# Temperature error of homogenising a periodic layer stack

A steady heat flux $q$ crosses a periodic stack of two kinds of layer at right angles to the layers. Replacing the stack by one uniform material with the same thermal resistance per period gives a temperature that agrees with the layered one at the cell edges. Inside each cell the two temperatures differ by at most

$$
E = |q|\,p\,f(1-f)\left|\frac{1}{k_1}-\frac{1}{k_2}\right| ,
$$

where $p$ is the period, $f$ the thickness fraction of material 1, and $k_1$, $k_2$ are the conductivities. The bound is reached when the cell edges lie on layer interfaces. At fixed $q$, $f$, $k_1$ and $k_2$ it is proportional to $p$.

## Premises and conventions

1. The temperature depends on the coordinate $z$ normal to the layers and on nothing else. The state is steady, and no heat is released inside the stack.
2. Each layer obeys Fourier's law, $q=-k\,dT/dz$, with a positive conductivity that is uniform in the layer and independent of temperature. A positive $q$ points towards increasing $z$.
3. The layers are in perfect thermal contact, so $T$ is continuous at each interface.
4. The cell $np<z<(n+1)p$, with $n=0,1,2,\dots$, contains material 1 for $np<z<np+fp$ and material 2 in the rest, with $0<f<1$.
5. The layered and the homogenised stack carry the same flux $q$ and have the same temperature $T_0$ at $z=0$.

It is convenient to work with the thermal resistivities

$$
r_1=\frac{1}{k_1},\qquad r_2=\frac{1}{k_2},
$$

and with the function $r(z)$, which equals $r_1$ in material 1 and $r_2$ in material 2. This function has period $p$.

## Step 1: the layered temperature

In a steady state without sources, the heat entering a slab equals the heat leaving it. Hence $dq/dz=0$ inside the layers, and the flux is also continuous at the interfaces. The same $q$ therefore crosses every plane of the stack.

Fourier's law then reads $dT/dz=-q\,r(z)$. Since $T$ is continuous, integrating layer by layer adds no jumps:

$$
T(z)=T_0-q\int_0^z r(z')\,dz' .
$$

## Step 2: the homogenised temperature

The temperature drop over one cell is the sum of the drops over its two layers:

$$
T(np)-T(np+p)=q\left[fp\,r_1+(1-f)p\,r_2\right]=q\,p\,\bar r,
\qquad
\bar r=f r_1+(1-f)r_2 .
$$

A uniform material of conductivity $k_{\rm eff}$ has the drop $qp/k_{\rm eff}$ over the same distance. Equating the two drops gives

$$
k_{\rm eff}=\frac{1}{\bar r}=\left[\frac{f}{k_1}+\frac{1-f}{k_2}\right]^{-1}.
$$

The homogenised temperature is thus the straight line

$$
T_{\rm h}(z)=T_0-q\,\bar r\,z .
$$

## Step 3: the error is periodic

Define the error as layered minus homogenised temperature:

$$
e(z)=T(z)-T_{\rm h}(z)=-q\int_0^z\left[r(z')-\bar r\right]dz' .
$$

Moving by one period changes it by

$$
e(z+p)-e(z)=-q\left[\int_z^{z+p}r(z')\,dz'-p\,\bar r\right]=0 ,
$$

because the integral of a periodic function over one full period does not depend on the starting point, and here it equals $p\bar r$. So $e$ has period $p$. Since $e(0)=0$, it follows that $e(np)=0$ at each cell edge. The error does not accumulate from cell to cell.

## Step 4: the error inside a cell

Let $\zeta=z-np$ be the distance from the left edge of a cell, with $0\le\zeta\le p$. The two differences needed are

$$
r_1-\bar r=(1-f)(r_1-r_2),\qquad r_2-\bar r=-f(r_1-r_2).
$$

In material 1, where $0\le\zeta\le fp$, integration from the edge gives

$$
e=-q(1-f)(r_1-r_2)\,\zeta .
$$

At the interface $\zeta=fp$ this becomes

$$
e_1=-q\,p\,f(1-f)(r_1-r_2).
$$

In material 2, where $fp\le\zeta\le p$, integration continues from $e_1$:

$$
\begin{aligned}
e&=-q\,p\,f(1-f)(r_1-r_2)+q f(r_1-r_2)(\zeta-fp)\\
&=-q f(r_1-r_2)\left[p-fp-\zeta+fp\right]\\
&=-q f(r_1-r_2)(p-\zeta).
\end{aligned}
$$

This vanishes at $\zeta=p$, in agreement with Step 3.

## Step 5: the largest error

The error is a triangle. It runs linearly from zero at the left edge to $e_1$ at the interface, and linearly back to zero at the right edge. Its largest magnitude is therefore the value at the interface:

$$
\boxed{\;\max_z|T-T_{\rm h}|=E=|q|\,p\,f(1-f)\left|\frac{1}{k_1}-\frac{1}{k_2}\right|\;}
$$

With the layer thicknesses $d_1=fp$ and $d_2=(1-f)p$, the same result reads

$$
E=|q|\,\frac{d_1d_2}{d_1+d_2}\left|\frac{1}{k_1}-\frac{1}{k_2}\right| .
$$

The sign follows from $e_1$. If $q>0$ and $r_1<r_2$, so that heat enters each cell through the better conductor, then $e_1>0$: the layered stack is hotter than the homogenised one throughout the interior of the cell. The reason is that the temperature falls slowly at first, while the homogenised line falls at the mean rate from the start. Reversing the flux reverses the sign of $e$.

## Consequences

### First order for temperature, zeroth order for its gradient

At fixed $q$, $f$, $k_1$ and $k_2$, the ratio $E/p$ is a constant. Halving both layer thicknesses halves the error, and $T_{\rm h}$ approaches $T$ uniformly as $p\to0$.

The gradients behave differently. Differentiating the two branches of $e$ gives

$$
\frac{dT}{dz}-\frac{dT_{\rm h}}{dz}=
\begin{cases}
-q(1-f)(r_1-r_2) & \text{in material 1},\\
+q f(r_1-r_2) & \text{in material 2}.
\end{cases}
$$

Neither value contains $p$. Refining the layers thus leaves the gradient error unchanged. To recover the gradient in a layer from a homogenised calculation, take its flux $q$ and divide by the conductivity of that layer: $dT/dz=-q/k_i$.

### Cells cut at another plane

Suppose the two temperatures are matched at a plane $z=s$ instead of at an interface. The new error is

$$
e_s(z)=e(z)-e(s),
$$

which vanishes at all planes $s+np$ of the stack. Since $e$ takes all values between $0$ and $e_1$, the largest magnitude of the new error is

$$
\max_z|e_s|=\max\left(|e(s)|,\;|e_1-e(s)|\right).
$$

This lies between $E/2$ and $E$. The bound $E$ therefore holds for every choice of cell edge. The smallest value, $E/2$, is obtained when $e(s)=e_1/2$, which happens at the midplane of either layer.

### Cell averages

The area of the triangle is $pe_1/2$, so the average of $e$ over one cell is

$$
\frac{1}{p}\int_0^p e\,d\zeta=\frac{e_1}{2}.
$$

With edges on interfaces, the homogenised line thus misses the cell-averaged temperature by half the peak error. Adding the constant $e_1/2$ to $T_{\rm h}$ removes this offset and leaves an error between $-E/2$ and $+E/2$. No other constant gives a smaller maximum, because the values of $e$ span an interval of width $E$.

### A stack that ends inside a cell

Let the stack consist of $N$ full cells and one further layer of material 1, as in a board with metal on both faces. At fixed flux, the error at the far face is

$$
e(Np+fp)=e_1 .
$$

The homogenised model then has the full error $E$ at a surface of the stack. Adding up the resistances of the actual layers gives the face temperature without this error.

### Prescribed face temperatures

Now let the stack consist of $N$ full cells, of total thickness $L=Np$, with a prescribed temperature difference $\Delta T=T(0)-T(L)>0$. Both stacks have the resistance $L\bar r$ per unit area, so both carry the flux

$$
q=\frac{\Delta T}{L\bar r}.
$$

Premise 5 is satisfied, and the result applies. Let material 1 be the better conductor, $r_1<r_2$. Dividing $E$ by $\Delta T=qNp\bar r$ and using $(1-f)(r_2-r_1)=\bar r-r_1$ gives

$$
\frac{E}{\Delta T}=\frac{f(1-f)(r_2-r_1)}{N\bar r}
=\frac{f}{N}\left(1-\frac{r_1}{\bar r}\right)<\frac{f}{N}.
$$

The error relative to the total drop is smaller than the thickness fraction of the better conductor divided by the number of cells, however large the conductivity contrast. To keep the relative error below a tolerance $\delta$, it suffices to have $N\ge f/\delta$.

## Numerical illustration: a thick circuit board

Consider a model board with alternating metal and dielectric layers, which stand for the copper and glass-epoxy layers of a thick circuit board. The metal layers are 70 µm thick and the dielectric layers 200 µm. There are 10 cells, each beginning with metal on the hot side, and the flux is 1 W/cm². The conductivities are assumed parameters of the model: $k_1=$ 400 W/(m K) for the metal and $k_2=$ 0.3 W/(m K) for the dielectric. The temperatures below belong to this model.

The period is $p=$ 270 µm and the metal fraction is $f=$ 0.259. The effective normal conductivity is $k_{\rm eff}=$ 0.405 W/(m K), and the drop over the whole stack is $\Delta T=$ 66.7 K.

The table follows both temperatures through the first two cells. Drops are measured from the hot face.

| Plane | $z$ (µm) | Layered drop (K) | Homogenised drop (K) | $T-T_{\rm h}$ (K) |
|---|---:|---:|---:|---:|
| Hot face | 0 | 0 | 0 | 0 |
| Interface in cell 1 | 70 | 0.002 | 1.729 | 1.727 |
| Edge of cell 1 | 270 | 6.668 | 6.668 | 0 |
| Interface in cell 2 | 340 | 6.670 | 8.397 | 1.727 |
| Edge of cell 2 | 540 | 13.337 | 13.337 | 0 |

The boxed formula gives $E=$ 1.73 K, the value found at both interfaces. It is 2.59 % of the total drop, below the limit $f/N$ of 2.593 %. With both layer thicknesses halved at the same flux, the largest error becomes 0.864 K. The homogenised gradient exceeds the gradient in the metal by the factor $k_1/k_{\rm eff}=$ 988, and this factor stays the same when the layers are thinned in proportion.

The layered temperature descends in steps that meet the homogenised line at every cell edge and lie above it in between. With both layer thicknesses halved, the steps keep their slopes but rise only half as far above the line. The curves give the temperature relative to the hot face over the first 540 µm of the model board, at a fixed flux of 1 W/cm² and with $k_1=$ 400 W/(m K) and $k_2=$ 0.3 W/(m K).

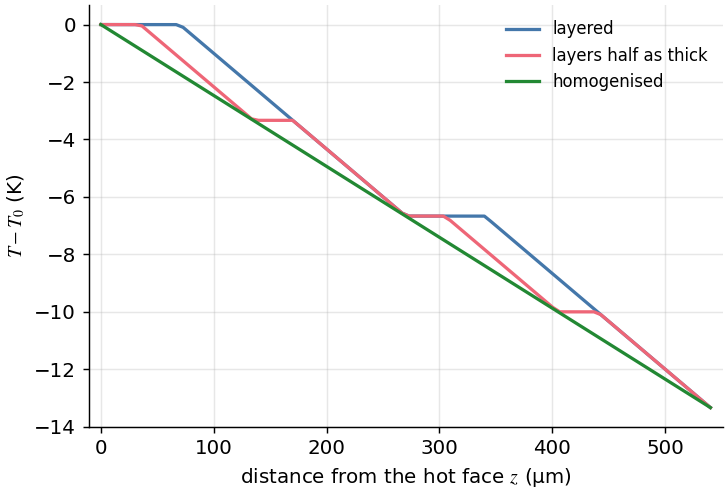

